# Margin comments on the penalty-functional constraint

**On what is minimised.** Let $E$ be the lowest DFT energy at prescribed local moments. Write $M$ for a moment's magnitude in units of $\mu_B$ and $\mathbf e$ for its unit target direction. The penalised functional adds $\lambda(|\mathbf M|-\mathbf e\cdot\mathbf M)=\lambda M(1-\cos\delta)$, where $\delta$ is the angle between moment and target. With $M$ a pure number, $\lambda$ is an energy.

**On the factor of two.** Take one moment that turns in a plane, with $E$ smooth. At the target angle $\theta_0$ let $E=E_0$ and $T=\partial E/\partial\theta$. The minimum near the target, at $\theta_0-\delta$, follows for large $\lambda$ from

$$E_0-T\delta+\tfrac12\lambda M\delta^2 \;\Rightarrow\; \delta=\frac{T}{\lambda M}.$$

The bare energy falls by $T\delta=T^2/(\lambda M)$, and the penalty returns half of it, $T^2/(2\lambda M)$. The penalised total therefore lies $T^2/(2\lambda M)$ below $E_0$. With several constrained moments these leading terms add.

**On the magnitude, which is free to relax.** Let $E$ have zero slope and curvature $K>0$ in the magnitude at the target, and let $T'=\partial T/\partial M$. A change $m$ of the magnitude adds $\tfrac12Km^2-T'm\delta+\tfrac12\lambda m\delta^2$. Its minimum is at

$$m=\frac{T}{\lambda MK}\left(T'-\frac{T}{2M}\right).$$

So $m$ is of order $1/\lambda$, but its energy is of order $1/\lambda^2$. The angular curvature $C=\partial^2E/\partial\theta^2$ adds $CT^2/(2\lambda^2M^2)$, of the same order. The leading law survives both.

**On the dimer.** Consider a model Fe dimer, a defect pair in a semiconductor, with fixed equal magnitudes and $E=-J\cos\varphi$, $J>0$, where $\varphi$ is the angle between the moments. The targets stand at a right angle, so $E_0=0$ and each moment feels $T=J$. Dimensional analysis leaves one parameter, since $\lambda$ and $M$ enter as a product:

$$x=\frac{J}{\lambda M}.$$

**On why both moments turn equally.** For unit moments $\mathbf m_i$ and targets $\mathbf e_i$,

$$\mathbf e_1\!\cdot\mathbf m_1+\mathbf e_2\!\cdot\mathbf m_2=\tfrac12\left[(\mathbf e_1+\mathbf e_2)\!\cdot(\mathbf m_1+\mathbf m_2)+(\mathbf e_1-\mathbf e_2)\!\cdot(\mathbf m_1-\mathbf m_2)\right].$$

By the Cauchy–Schwarz inequality this is at most $2\cos[(\pi/2-\varphi)/2]$. Equality holds when the pairs share a plane and a bisector, with each moment on the same side of the bisector as its target. Each moment then turns by $\delta=(\pi/2-\varphi)/2$, and the total is

$$F=-J\sin2\delta+2\lambda M(1-\cos\delta).$$

Stationarity, $\sin\delta=x\cos2\delta$, is a quadratic in $\sin\delta$, whose root in $0<\delta<\pi/4$ is

$$\sin\delta=\frac{2x}{1+\sqrt{1+8x^2}}.$$

The slope of $F$ is negative below this root and positive above it, so the root is the minimum.

**On small $x$ (large $\lambda$ or $M$, small $J$).** Expansion gives

| Quantity | Leading terms |
|---|---|
| $\delta$ | $x-\frac{11}{6}x^3$ |
| bare energy$/J$ | $-2x+5x^3$ |
| penalty$/J$ | $x-\frac{15}{4}x^3$ |
| total$/J$ | $-x+\frac54x^3$ |

The leading total error is $-J^2/(\lambda M)$: quadratic in $J$, inverse in $\lambda$ and in $M$. The quadratic term in $x$ is missing because $J\cos\varphi$, the curvature of $E$, vanishes at a right angle. The torque read from the penalty, $\lambda M\sin\delta$, equals $J(1-2x^2)$ to this order.

**On large $x$ (small $\lambda$ or $M$, large $J$).** The moments close up towards parallel:

$$\delta\simeq\frac{\pi}{4}-\frac{1}{2\sqrt2\,x},\qquad \frac FJ\simeq-1+\frac{2-\sqrt2}{x}-\frac{1}{4x^2}.$$

The error tends to $-J$, with a first correction linear in $\lambda M$.

**On the crossover.** The leading energies $-Jx$ and $-J$ meet at $x=1$, thus at $\lambda=J/M$. There $\delta=\pi/6$ and $F=(2-\tfrac{3\sqrt3}{2})J$. The leading angles $x$ and $\pi/4$ meet at $x=\pi/4$.

The crossover between the leading energies $-Jx$ and $-J$ is plotted here as the size of the total error, $-F/J$, against $x$, for the dimer with its targets at a right angle. The full result follows the small-$x$ line at first, then bends over and approaches the constant limit from below. Where the two leading laws meet, it is only 0.598 of the value they give.

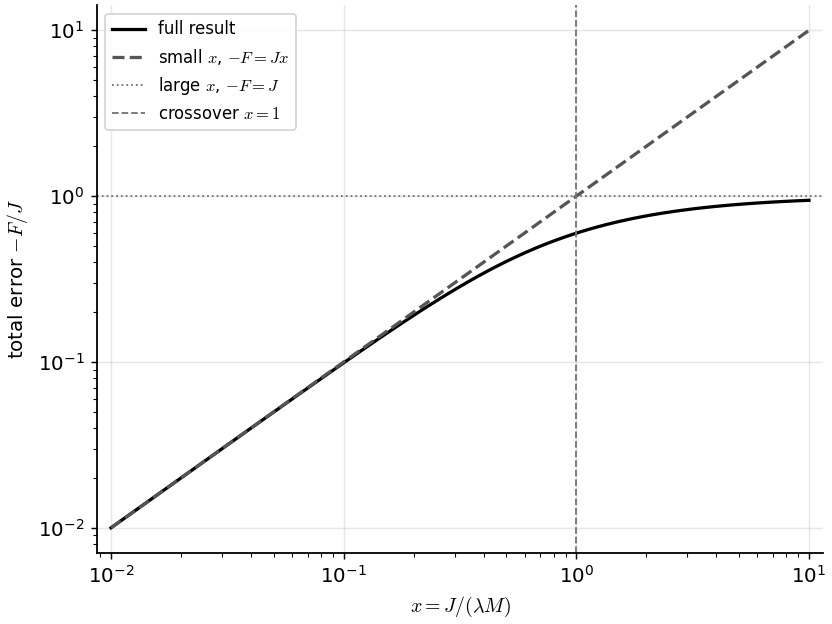

**On numbers.** Assume $J$ = 100 meV and $M$ = 3. The energy crossover is at $\lambda$ = 33.3 meV. The full root gives, for this model:

| $\lambda$ (eV) | $x$ | $\delta$ (degrees) | total error (meV) | bare error (meV) |
|---|---|---|---|---|
| 0.01 | 3.33 | 39.5 | −84.5 | −98.2 |
| 0.1 | 0.333 | 16.3 | −29.8 | −53.9 |
| 1 | 0.0333 | 1.91 | −3.33 | −6.65 |

**On choosing $\lambda$.** Put $u=\sin(\delta/2)$. Since $\sin2\delta\le4u$ and $1-\cos\delta=2u^2$, we have $F/J\ge-4u+4u^2/x\ge-x$. Hence $\lambda\ge J^2/(M\tau)$ keeps the total error within $\tau$. For $\tau$ = 1 meV this asks for $\lambda$ = 3.33 eV.

**On extrapolation.** A line in $1/\lambda$ through the totals at $\lambda$ and $2\lambda$ has the intercept $2F(2\lambda)-F(\lambda)$. The $1/\lambda$ error cancels, and the dimer keeps $-\frac{15}{16}Jx^3$, with $x$ taken at $\lambda$. Starting from $\lambda$ = 1 eV, the remaining error is −0.00346 meV. A single run can do the same: total plus penalty also cancels the $1/\lambda$ term and leaves $-\frac52Jx^3$. For general curvature or a relaxing magnitude, both estimates keep an error of order $1/\lambda^2$.